STEADY-STATE BIAS OF SPLIT TRANSPORT AND SURFACE REACTION

Statement

A well-mixed gas cell exchanges reactant with a feed of concentration c₀ at rate a and loses it to a surface reaction at rate k. Its concentration c obeys

dc/dτ = a(c₀ − c) − kc,

where τ is time. Let each computational step of length t apply the exact solution of the transport part and then the exact solution of the reaction part. The values recorded after the reaction converge to

c_R = c₀ (1 − e^(−at)) e^(−kt) / (1 − e^(−(a+k)t)),

whereas the differential equation has the steady state c* = a c₀/(a + k). For t → 0 at fixed a and k, the relative error is

c_R/c* − 1 = −kt/2 + k(k − a)t²/12 + O(t³).

The leading error is thus −kt/2, and it does not contain a. Three companion results hold for the same converged cycle:

• The value recorded after transport, c_T, has leading relative error +kt/2.
• The value recorded halfway through the reaction step, c_M, has leading relative error −k(2a + k)t²/24.
• The mean reaction rate, computed from the amount consumed per step, has leading relative error −akt²/12.

Premises and conventions

1. The quantities a, k, c₀ and t are positive constants. Both a and k are rates per unit time.
2. The reactant is tungsten hexafluoride, reduced by WF₆ + 3 H₂ → W + 6 HF. The model takes the loss as first order in WF₆, with hydrogen concentration and temperature held fixed, so that k is constant.
3. A relative error is (computed value − true steady value)/(true steady value). A negative error means that the computed value is too low.
4. The abbreviations are α = at, κ = kt and S(y) = sinh(y)/y, with S(0) = 1.

Proof

Step 1. True steady state. Setting dc/dτ = 0 gives a c₀ = (a + k)c, hence c* = a c₀/(a + k).

Step 2. The two partial steps. Transport alone obeys dc/dτ = a(c₀ − c). The difference c − c₀ therefore decays exponentially, and a starting value c_n becomes

c′ = c₀ + (c_n − c₀)e^(−α).

Reaction alone obeys dc/dτ = −kc and multiplies its starting value by e^(−κ). One full step is therefore

c_(n+1) = e^(−κ) [c₀(1 − e^(−α)) + c_n e^(−α)].

Step 3. The converged value. A value c_R that repeats from step to step satisfies

c_R = e^(−κ) c₀(1 − e^(−α)) + e^(−(α+κ)) c_R.

Collecting c_R on the left and dividing by 1 − e^(−(α+κ)), which is positive, gives the stated formula. Subtracting this equation from the full step gives

c_(n+1) − c_R = e^(−(α+κ)) (c_n − c_R).

The factor lies between 0 and 1, so the sequence converges to c_R from every starting value.

Step 4. A form that separates the bias. Division by c* gives

c_R/c* = [(α + κ)/α] (1 − e^(−α)) e^(−κ) / (1 − e^(−(α+κ))).

For any y > 0, 1 − e^(−y) = 2e^(−y/2) sinh(y/2) = y e^(−y/2) S(y/2). Using this with y = α in the numerator and y = α + κ in the denominator cancels the prefactor (α + κ)/α. The remaining exponent is −α/2 − κ + (α + κ)/2 = −κ/2. Hence

c_R/c* = e^(−κ/2) Q, with Q = S(α/2)/S((α + κ)/2).

Step 5. Sign at any step length. The derivative of S is (y cosh y − sinh y)/y². Its numerator vanishes at y = 0 and has derivative y sinh y, which is positive for y > 0. So S increases for y > 0, and Q < 1. Since e^(−κ/2) < 1 as well, c_R lies below c* for every positive t.

Step 6. Expansion. From sinh y = y + y³/6 + O(y⁵) follows S(y) = 1 + y²/6 + O(y⁴). At fixed a and k, both α and κ are proportional to t, so

Q = 1 + [α² − (α + κ)²]/24 + O(t⁴) = 1 − κ(2α + κ)/24 + O(t⁴).

With e^(−κ/2) = 1 − κ/2 + κ²/8 + O(t³), the product is

c_R/c* = 1 − κ/2 + κ²/8 − κ²/24 − ακ/12 + O(t³)
= 1 − κ/2 + κ(κ − α)/12 + O(t³).

Inserting κ = kt and α = at proves the stated expansion.

Step 7. Other recording points. The reaction step takes c_T to c_R = c_T e^(−κ). Therefore c_T/c* = e^(κ/2) Q, whose leading error is +κ/2. Halfway through the reaction step the concentration is c_M = c_T e^(−κ/2) = c*Q, and Step 6 gives its error as −κ(2α + κ)/24 to leading order. The first-order bias thus comes from the point in the cycle at which the concentration is recorded.

Step 8. Mean reaction rate. The amount consumed per unit volume in one reaction step is c_T − c_R. Divided by t, it gives the mean rate, to be compared with the true rate kc*:

(c_T − c_R)/(t k c*) = (e^(κ/2) − e^(−κ/2)) Q/κ = S(κ/2) Q.

Since S(κ/2) = 1 + κ²/24 + O(t⁴), the κ² terms cancel in the product:

S(κ/2) Q = 1 − ακ/12 + O(t⁴).

This proves the third companion result. By the reaction equation each consumed WF₆ molecule supplies one W atom, so the deposition rate computed from the consumed amount carries this second-order error. A rate computed as kc_R carries the first-order error −kt/2.

Range of the leading term

The expansion requires both α and κ to tend to zero. If κ stays fixed while α → ∞, then c* → c₀ and c_R → c₀e^(−κ), so the relative error tends to e^(−κ) − 1. For small κ this is −κ to leading order, twice the value −κ/2. A small product kt alone therefore does not justify the result −kt/2.

Numerical illustration: tungsten hexafluoride during hydrogen reduction

Consider a model cell with a given WF₆ feed concentration c₀ = 0.007 mol/m³ and a given step t = 0.05 s. The exchange rate a = 4 s⁻¹ and the reaction rate k = 2 s⁻¹ are assumed. Then α = 0.200 and κ = 0.100.

The true steady concentration is

c* = a c₀/(a + k) = 0.004667 mol/m³.

The split calculation converges to

c_R = 0.004430 mol/m³ after reaction,
c_T = 0.004896 mol/m³ after transport.

The relative error after reaction is −5.07 %. The leading term −kt/2 gives −5 %, and including the second-order term gives −5.08 %.

The corresponding WF₆ consumption rates per unit cell volume are

true rate, kc*: 0.009333 mol/(m³ s),
from the concentration after reaction, kc_R: 0.008860 mol/(m³ s),
from the amount consumed, (c_T − c_R)/t: 0.009318 mol/(m³ s).

The last rate has a relative error of −0.166 %, less than a tenth in magnitude of the error of kc_R. In this model cell, computing the tungsten deposition rate from the consumed amount removes the first-order bias without changing the step length.

Step length t is varied at fixed a = 4 s⁻¹ and k = 2 s⁻¹, and the relative errors of the three recorded concentrations and of the mean reaction rate are plotted against it. The errors of c_R and c_T grow linearly at first, with opposite signs. Those of c_M and of the rate from the amount consumed start out flat and remain smaller in magnitude over the whole range shown.

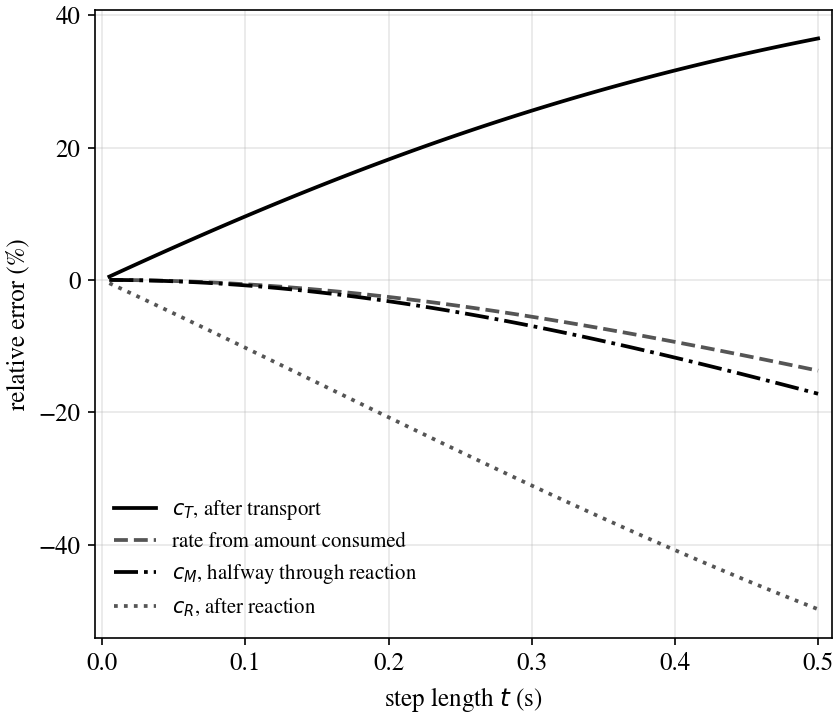

